# Landau renormalisation of elastic constants at a scheelite–fergusonite instability

## Premises and conventions

I treat a model crystal for the scheelite–fergusonite transitions of BiVO$_4$ and LaNbO$_4$. Its point group changes from $4/m$ to $2/m$, with the twofold axis along the old fourfold axis $z$. The order parameter $Q$ is dimensionless and uniform. It changes sign under the fourfold rotation and keeps its sign under inversion.

Strains $e_1,\dots,e_6$ are in Voigt notation, measured from the tetragonal parent, with $e_6=2e_{xy}$. The fourfold rotation swaps $e_1$ and $e_2$ and reverses $e_6$. Two strains therefore transform like $Q$:

$$\mathbf s=(e_1-e_2,\;e_6)^{T}.$$

Both may couple to $Q$ bilinearly. A totally symmetric strain $\varepsilon$ cannot, because $\varepsilon Q$ changes sign under the rotation, but $\varepsilon Q^2$ is allowed. I take $\varepsilon=e_3$ and hold $e_1+e_2=0$ wherever $\varepsilon$ is varied. The free energy per unit volume is

$$F=\tfrac12AQ^2+\tfrac14bQ^4+\tfrac12\mathbf s^{T}\mathbf M\mathbf s+Q\,\boldsymbol\gamma^{T}\mathbf s+\tfrac12K\varepsilon^2+h\varepsilon Q^2,\qquad A=a(T-T_0).$$

Here $a,b,K>0$, $\boldsymbol\gamma\neq0$, and $\mathbf M$ is positive definite. All coefficients except $A$ are independent of temperature. Setting $e_1=-e_2$ in the tetragonal elastic energy gives

$$\mathbf M=\begin{pmatrix}(C_{11}-C_{12})/2&C_{16}\\C_{16}&C_{66}\end{pmatrix}.$$

An elastic constant below means an isothermal second derivative of $F$ with $Q$ relaxed to its equilibrium at each strain.

## Reducing two strains to one

I choose the unit vector

$$\hat{\mathbf s}=\frac{\mathbf M^{-1}\boldsymbol\gamma}{|\mathbf M^{-1}\boldsymbol\gamma|}$$

and a second vector $\mathbf s'$ with $\hat{\mathbf s}^{T}\mathbf M\mathbf s'=0$. Since $\mathbf M\hat{\mathbf s}$ is parallel to $\boldsymbol\gamma$, also $\boldsymbol\gamma^{T}\mathbf s'=0$. Writing $\mathbf s=e\,\hat{\mathbf s}+e'\mathbf s'$, I find that $e'$ couples neither to $Q$ nor to $e$. What remains for $e$ is

$$\tfrac12C_0e^2+g\,eQ,\qquad C_0=\hat{\mathbf s}^{T}\mathbf M\hat{\mathbf s},\qquad g=\boldsymbol\gamma^{T}\hat{\mathbf s}.$$

Inserting $\hat{\mathbf s}$ gives $g^2/C_0=\boldsymbol\gamma^{T}\mathbf M^{-1}\boldsymbol\gamma$.

## Eliminating the order parameter

Let $\hat Q(e)$ solve $F_Q=0$ with $F_{QQ}>0$, where subscripts denote partial derivatives. Differentiating the condition along the solution gives

$$F_{Qe}+F_{QQ}\frac{d\hat Q}{de}=0.$$

The first derivative of the relaxed energy is $F_e$, because $F_Q=0$. Differentiating once more,

$$C=F_{ee}+F_{eQ}\frac{d\hat Q}{de}=F_{ee}-\frac{F_{eQ}^2}{F_{QQ}}.\tag{1}$$

The same formula holds with $\varepsilon$ in place of $e$.

## Bilinear coupling above the transition

In the unstressed parent phase $Q=e=\varepsilon=0$, so $F_{ee}=C_0$, $F_{eQ}=g$ and $F_{QQ}=a(T-T_0)$. For $T>T_0$, equation (1) gives

$$C=C_0-\frac{g^2}{a(T-T_0)}.$$

Over a common denominator this is

$$\boxed{C=C_0\,\frac{T-T_c}{T-T_0},\qquad T_c=T_0+\frac{g^2}{aC_0}.}\tag{2}$$

Since $g^2/(aC_0)>0$, the constant vanishes at $T_c>T_0$. There the stiffness of $Q$ at clamped strain is still positive:

$$a(T_c-T_0)=\frac{g^2}{C_0}.$$

## Why the acoustic mode softens first

A vanishing elastic constant implies a vanishing sound velocity if a plane wave can carry the corresponding strain. I check this in the long-wavelength limit, where $Q$ follows the strain and gradient energies drop out.

Take the propagation direction $\mathbf n=(\cos\phi,\sin\phi,0)$ and the transverse displacement direction $\mathbf u=(-\sin\phi,\cos\phi,0)$. Per unit displacement gradient the strains are

$$e_1-e_2=n_1u_1-n_2u_2=-\sin2\phi,\qquad e_6=n_1u_2+n_2u_1=\cos2\phi,$$

with $e_1+e_2=0$. Every unit vector $\hat{\mathbf s}$ has this form for some $\phi$, so I choose that $\phi$.

Let $\Gamma$ be the Christoffel matrix for $\mathbf n$. Its eigenvalues are $\rho v^2$, with $\rho$ the density and $v$ the sound velocity, and $\mathbf u^{T}\Gamma\mathbf u$ is twice the energy density of the strain made from $\mathbf n$ and $\mathbf u$. For my choice of $\phi$ this is $C$.

I take the bare elastic matrix of the other strains to be positive definite. At $Q=0$ it is not renormalised, since those strains have no bilinear coupling. Hence:

- For $T>T_c$ the full elastic matrix is positive definite, and every acoustic velocity is real and nonzero.
- At $T_c$ the matrix is positive semidefinite, so $\Gamma$ is too. Then $\mathbf u^{T}\Gamma\mathbf u=0$ forces $\Gamma\mathbf u=0$, and this transverse wave has $v=0$.

On cooling, the acoustic instability therefore arrives while the clamped stiffness of $Q$ is still positive.

## Bilinear coupling below the transition

For this section I set $h=0$. Zero stress gives $e=-gQ/C_0$, and inserting it in $F_Q=0$ leaves

$$a(T-T_c)Q+bQ^3=0,\qquad Q^2=\frac{a(T_c-T)}{b}\quad(T<T_c).$$

Then

$$F_{QQ}=a(T-T_0)+3bQ^2=a\left[(T_c-T_0)+2(T_c-T)\right],$$

and equation (1), with $g^2=aC_0(T_c-T_0)$, yields

$$C=C_0\,\frac{2(T_c-T)}{2(T_c-T)+(T_c-T_0)}.\tag{3}$$

The constant recovers from zero. Its initial slope has twice the magnitude of the slope just above $T_c$.

## Quadratic coupling

Now I set $\boldsymbol\gamma=0$ and keep $h$. Above $T_0$, $Q=0$ makes $F_{\varepsilon Q}=2hQ$ vanish, and the constant stays at $K$.

Below $T_0$, zero stress gives $\varepsilon=-hQ^2/K$. The condition $F_Q=0$ with $Q\neq0$ reads

$$A+bQ^2+2h\varepsilon=0,\qquad\text{so}\qquad\left(b-\frac{2h^2}{K}\right)Q^2=a(T_0-T).$$

I require $b^*=b-2h^2/K>0$, which makes the transition continuous. Using the equilibrium condition,

$$F_{QQ}=A+3bQ^2+2h\varepsilon=2bQ^2.$$

Equation (1) then gives

$$\boxed{K_{\text{below}}=K-\frac{(2hQ)^2}{2bQ^2}=K-\frac{2h^2}{b}.}\tag{4}$$

The factor $Q^2$ cancels, leaving a temperature-independent step. The bare coefficient $b$ enters, not $b^*$, because the second derivative is taken at imposed $\varepsilon$.

## Both couplings together

In the scheelite model both couplings act, and the result depends on what is held fixed. With $e=-gQ/C_0$, equilibrium at $Q\neq0$ becomes

$$A+bQ^2+2h\varepsilon=\frac{g^2}{C_0},\qquad F_{QQ}=2bQ^2+\frac{g^2}{C_0}.$$

- **Stress conjugate to $e$ held at zero.** Minimising over $e$ replaces $A$ by $A-g^2/C_0=a(T-T_c)$. The previous derivation carries over, and step (4) appears at $T_c$.
- **Strain $e$ held at its equilibrium value.** Equation (1) gives a reduction $4h^2Q^2/(2bQ^2+g^2/C_0)$. It starts from zero at $T_c$, so there is no step.

## Numerical illustration

All parameters in this table are assumed values for the model crystal, so the results belong to the model and not to either compound.

| Assumed parameter | Value |
|---|---|
| $T_0$ | 500 K |
| $a$ | 0.5 MPa/K |
| $b$ | 0.4 GPa |
| $(C_{11}-C_{12})/2$ | 50 GPa |
| $C_{66}$ | 40 GPa |
| $C_{16}$ | 15 GPa |
| $\gamma_1$ (with $e_1-e_2$) | 1 GPa |
| $\gamma_2$ (with $e_6$) | 1.5 GPa |
| $K$ | 150 GPa |
| $h$ | 1 GPa |

The reduction to one strain gives $\hat{\mathbf s}=($0.280, 0.960$)$, $C_0=$ 48.8 GPa and $g=$ 1.72 GPa. Equation (2) then gives

$T_c=$ 500 K + 121 K = 621 K.

At $T=$ 700 K the soft constant is $C=$ 19.3 GPa, a fraction 0.394 of its bare value. At $T_c$ it is zero, while the clamped stiffness of $Q$ is still 60.6 MPa. The soft transverse wave travels in the basal plane at $\phi=$ −8.13° from the $x$ axis, or at right angles to that direction.

The soft constant touches zero only at $T_c$, well above $T_0$, and rises more steeply on the low-temperature side than on the high-temperature side. The plot shows $C$ against temperature from equations (2) and (3), with the parameters of the table except that $h=0$. On both sides $C$ stays below its bare value $C_0$, which it approaches only slowly away from the transition.

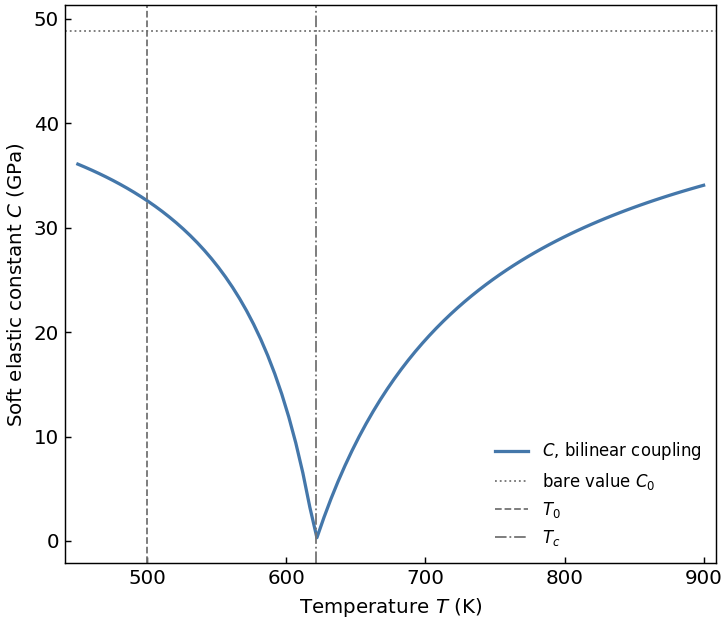

For the quadratic coupling, $b^*=$ 0.387 GPa is positive, as required. With the stress conjugate to $e$ held at zero, $K$ drops at $T_c$ by $2h^2/b=$ 5.00 GPa, to 145 GPa.